\paragraph{Premises.} The model has one orbital per site of the diamond lattice, $Z=4$ nearest neighbours and hopping $t>0$:
\begin{equation}
H=\sum_n \varepsilon_n|n\rangle\langle n|+tA ,
\end{equation}
where $A_{nm}=1$ for nearest neighbours and $0$ otherwise. The site energies $\varepsilon_n$ are independent and share one continuous distribution. Box disorder means a uniform density $1/W$ on $[-W/2,W/2]$, so $W$ is the full width. Lorentzian disorder means the density $(\gamma/\pi)/(\varepsilon^2+\gamma^2)$, so $\gamma$ is the half width at half maximum. The Green function is $G(E)=(E-H)^{-1}$, with $E\to E+i0^+$ where a limit is needed. Angle brackets denote the average over disorder.

\paragraph{Why the paths avoid themselves.} Take a finite cluster and an energy that is no eigenvalue of the cluster or of the smaller clusters met below. Let $G^{[0]}$ be the Green function with site $0$ removed. The row of $G(E-H)=1$ that belongs to site $0$ gives, for $n\neq0$,
\begin{equation}
G_{0n}=G_{00}\,t\sum_{m\sim 0}G^{[0]}_{mn},
\end{equation}
where $m\sim0$ runs over the neighbours of $0$. The column of site $0$ in the same row gives
\begin{equation}
G_{00}=\frac{1}{E-\varepsilon_0-\Delta_0},\qquad
\Delta_0=t^2\sum_{m,m'\sim0}G^{[0]}_{mm'} .
\end{equation}
Now apply the first relation to $G^{[0]}_{mn}$, and repeat. Each step removes the site just left, so no path can return to it:
\begin{equation}
G_{0n}=G_{00}\sum_{\text{self-avoiding }0\to n}\ \prod_{j=1}^{N} t\,\tilde G_j ,
\qquad \tilde G_j=\frac{1}{E-\varepsilon_j-\tilde\Delta_j}.
\end{equation}
Here $N$ is the number of bonds of the path, and $\tilde G_j$ is the diagonal Green function of the $j$-th site after removal of all earlier sites. Excursions that return to site $j$ are contained in $\tilde\Delta_j$. This is the renormalised perturbation series. On a finite cluster it has finitely many terms; on the infinite lattice its convergence becomes the question.

\paragraph{What convergence buys.} Let $S_N$ be the sum of $\prod_j t|\tilde G_j|$ over all self-avoiding paths of $N$ bonds that start at $0$. Suppose $S_N\le Cq^N$ with $q<1$, and with the same $C$ and $q$ for a growing sequence of clusters. A site $n$ that lies $d$ bonds away is reached by no path shorter than $d$, so
\begin{equation}
|G_{0n}|\le |G_{00}|\sum_{N\ge d}S_N\le |G_{00}|\,\frac{C\,q^{d}}{1-q}.
\end{equation}
The response decays exponentially with $d$. This motivates the localisation function, written here with magnitudes,
\begin{equation}
L(E)=\lim_{N\to\infty}S_N^{1/N},
\end{equation}
wherever the limit exists. The criterion adopted is: localised for $L<1$, mobility edge at $L=1$. Two different approximations to this growth rate follow.

\paragraph{Effective medium: count all walks.} Assume that the averaged Green function has a self-energy $\Sigma(E)$ that is diagonal in the sites and equal on all of them. Then
\begin{equation}
\langle G\rangle=\frac{1}{E-\Sigma-tA}
=\sum_{N=0}^{\infty}\frac{t^NA^N}{(E-\Sigma)^{N+1}}
\end{equation}
where the series converges. The element $(A^N)_{0n}$ counts all $N$-step walks from $0$ to $n$, including those that revisit sites. Each step offers $Z$ choices, hence $\sum_n(A^N)_{0n}=Z^N$. The sum of magnitudes at order $N$ is therefore
\begin{equation}
\sum_n\left|\frac{t^N(A^N)_{0n}}{(E-\Sigma)^{N+1}}\right|
=\frac{(Zt)^N}{|E-\Sigma|^{N+1}} ,
\end{equation}
and its $N$-th root tends to
\begin{equation}
F(E)=\frac{Zt}{|E-\Sigma(E)|}.
\end{equation}
The effective-medium criterion puts $F$ in the place of $L$, with edges at $F=1$.

\paragraph{Why $Z$ belongs here and not $K$.} The locator $1/(E-\Sigma)$ contains no hopping excursions of the effective medium. They must appear as walks, and the walks must be unrestricted. The renormalised series instead hides them in $\tilde\Delta_j$ and keeps self-avoiding paths. Placing $1/(E-\Sigma)$ on self-avoiding paths alone would lose the excursions altogether.

The clean crystal, $\Sigma=0$, checks the count. An amplitude equal on all sites has energy $+Zt$. One that changes sign between the two sublattices has energy $-Zt$. No energy lies outside this interval, because every row of $tA$ sums to $Zt$. Thus $F=1$ falls on the band edges $\pm Zt$.

\paragraph{What $F=1$ is not.} If $\operatorname{Im}\Sigma<0$, then $E-\Sigma-tA$ is invertible at every real $E$, since $tA$ is Hermitian. The averaged Green function then has no singularity at $F=1$. What changes there is the absolute convergence of its walk series, and reading this change as a mobility edge is a premise of the criterion.

\paragraph{Lorentzian disorder: the self-energy.} Take a finite cluster and $z=E+i\eta$ with $\eta>0$. If some site energies are moved into the lower half-plane, the anti-Hermitian part of $z-H$ stays at or above $\eta$. So $G$ is analytic there in each $\varepsilon_n$ and bounded in norm by $1/\eta$. The Lorentzian falls as $1/\varepsilon^2$, so the contour may be closed below, where its one pole is $-i\gamma$:
\begin{equation}
\int_{-\infty}^{\infty}\frac{\gamma/\pi}{\varepsilon_n^2+\gamma^2}\,G(\varepsilon_n)\,d\varepsilon_n
=G(\varepsilon_n=-i\gamma).
\end{equation}
The bound survives this replacement, so the sites can be averaged one after another. The result is $\langle G\rangle=(z+i\gamma-tA)^{-1}$. For $\eta\to0^+$ this is $\Sigma=-i\gamma$, and
\begin{equation}
F(E)=\frac{Zt}{\sqrt{E^2+\gamma^2}},\qquad
E_c=\pm\sqrt{Z^2t^2-\gamma^2}\quad(\gamma\le Zt).
\end{equation}
The two edges meet at $E=0$ when $\gamma=\gamma_c=Zt$. For $\gamma>\gamma_c$, $F<1$ at every energy.

\paragraph{Typical path: where independence enters.} Return to the renormalised series and drop $\tilde\Delta_j$, which leaves bare locators $1/(E-\varepsilon_j)$. This is a premise. Along one self-avoiding path all sites differ, so the factors are independent; a walk with revisits would repeat factors. For both distributions $\ln|E-\varepsilon|$ has a finite mean absolute value. The strong law of large numbers then gives, for a fixed infinite self-avoiding path and with probability one,
\begin{equation}
\left(\prod_{j=1}^{N}\frac{t}{|E-\varepsilon_j|}\right)^{1/N}\to t\,\ell(E),\qquad
\ell(E)=\exp\!\left(-\langle\ln|E-\varepsilon|\rangle\right),
\end{equation}
where the logarithm is taken of the energy in any fixed unit and $\ell$ in the inverse of that unit. The geometric mean appears because the factors multiply. The arithmetic mean of $1/|E-\varepsilon|$ diverges for $E$ inside the box.

The number $c_N$ of self-avoiding paths obeys $c_{M+N}\le c_Mc_N$, so $c_N^{1/N}$ has a limit, the connective constant $K$. Since a path cannot reverse its last step, $K\le Z-1$. The typical-path premise assigns the typical magnitude to every one of the $c_N$ paths. The growth rate becomes $Kt\,\ell(E)$, and the edge condition is
\begin{equation}
K\,t\,\ell(E_c)=1 .
\end{equation}

\paragraph{A link between the two criteria.} For Lorentzian disorder, $\ln(E-\varepsilon)$ is analytic for $\varepsilon$ in the lower half-plane, and its logarithmic growth is outweighed by the $1/\varepsilon^2$ of the density. The same contour gives $\langle\ln(E-\varepsilon)\rangle=\ln(E+i\gamma)$. Its real part yields
\begin{equation}
\ell(E)=\frac{1}{\sqrt{E^2+\gamma^2}}=\frac{1}{|E-\Sigma|}.
\end{equation}
So here $F=Zt\,\ell$, while the typical path gives $Kt\,\ell$. For Lorentzian disorder the two growth rates therefore differ only in the factor $Z$ or $K$.

\paragraph{Box disorder: the logarithmic mean.} Substitute $y=E-\varepsilon$ and use the antiderivative $y\ln|y|-y$, which is continuous at $y=0$. With $u=2E/W$,
\begin{equation}
\langle\ln|E-\varepsilon|\rangle=\frac1W\int_{E-W/2}^{E+W/2}\ln|y|\,dy
=\ln\frac W2-1+h(u),
\end{equation}
\begin{equation}
h(u)=\tfrac12\left[(1+u)\ln|1+u|+(1-u)\ln|1-u|\right].
\end{equation}
The $-1$ is the source of the factor $e$. At the band centre $h(0)=0$ and $\ell(0)=2e/W$, so the edge condition gives
\begin{equation}
W_c=2e\,K\,t .
\end{equation}
Away from the centre it becomes
\begin{equation}
h\!\left(\frac{2E_c}{W}\right)=\ln\frac{W_c}{W}.
\end{equation}
The function $h$ is even, and $h'(u)=\tfrac12\ln|(1+u)/(1-u)|$ is positive for $u>0$, $u\ne1$. It also grows without bound. Hence $W<W_c$ gives exactly one pair $\pm E_c$. For $W>W_c$ there is no solution, and the criterion declares every energy localised.

\paragraph{Typical is not largest.} How strong the typical-path premise is can be computed at $E=0$. Put $x_j=\ln(W/2|\varepsilon_j|)$. Then $P(x_j>a)=e^{-a}$ for $a\ge0$, and a path has magnitude $(2t/W)^N\exp(\sum_jx_j)$. This is at least $1$ when $\sum_jx_j\ge Ns$, with $s=\ln(W/2t)$. The sum of $N$ such variables has the tail
\begin{equation}
P\Big(\sum_jx_j\ge Ns\Big)=e^{-Ns}\sum_{k=0}^{N-1}\frac{(Ns)^k}{k!}.
\end{equation}
For $s>1$ the terms increase with $k$, so the tail lies between the last term and $N$ times the last term. By Stirling's formula its $N$-th root tends to $s\,e^{1-s}$. The expected number of paths with magnitude at least $1$ therefore grows per step by
\begin{equation}
\rho=K\,s\,e^{1-s}=\frac{2eKt}{W}\ln\frac{W}{2t}.
\end{equation}
At $W=W_c$ one has $s=1+\ln K$ and $\rho=1+\ln K>1$. The typical magnitude, multiplied by the number of paths, is then just marginal, yet the expected number of bare paths with magnitude at least $1$ grows exponentially. Thus $W_c$ is the threshold of the typical-path premise, and convergence of the full sum of bare magnitudes does not follow from it.

\paragraph{Numerical illustration.} Take the model on the diamond lattice with box disorder, connective constant $K=2.88$ and an assumed hopping $t=0.5\,\mathrm{eV}$. The typical-path threshold at the band centre is
\begin{equation}
W_c=2eKt=7.83\,\mathrm{eV}=15.7\,t .
\end{equation}
For a box of width $W=5\,\mathrm{eV}$ the right-hand side of the edge equation is $\ln(W_c/W)=0.448$. Its positive root is $u=0.867$, so the model's mobility edges lie at
\begin{equation}
E_c=\pm\frac{uW}{2}=\pm 2.17\,\mathrm{eV}.
\end{equation}
The criterion calls states between these energies extended and states beyond them localised. At the threshold $W_c$ itself, the expected number of bare paths with magnitude at least $1$ grows by a factor $\rho=2.06$ per step.

The box width $W$ is varied in the plot of the typical-path mobility edges $\pm E_c$, with $K=2.88$ and $t=0.5\,\mathrm{eV}$ held fixed. The edges first move apart as $W$ grows, then turn back and close in on the band centre as $W$ approaches $W_c=7.83\,\mathrm{eV}$. The criterion calls states between the two curves extended and states outside them localised.

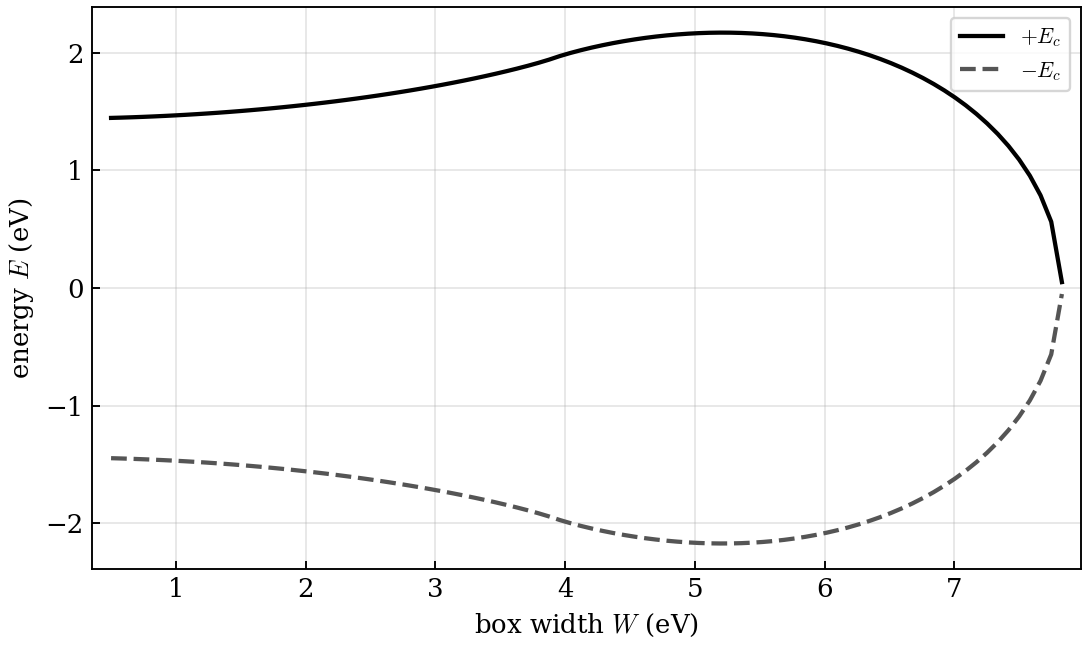

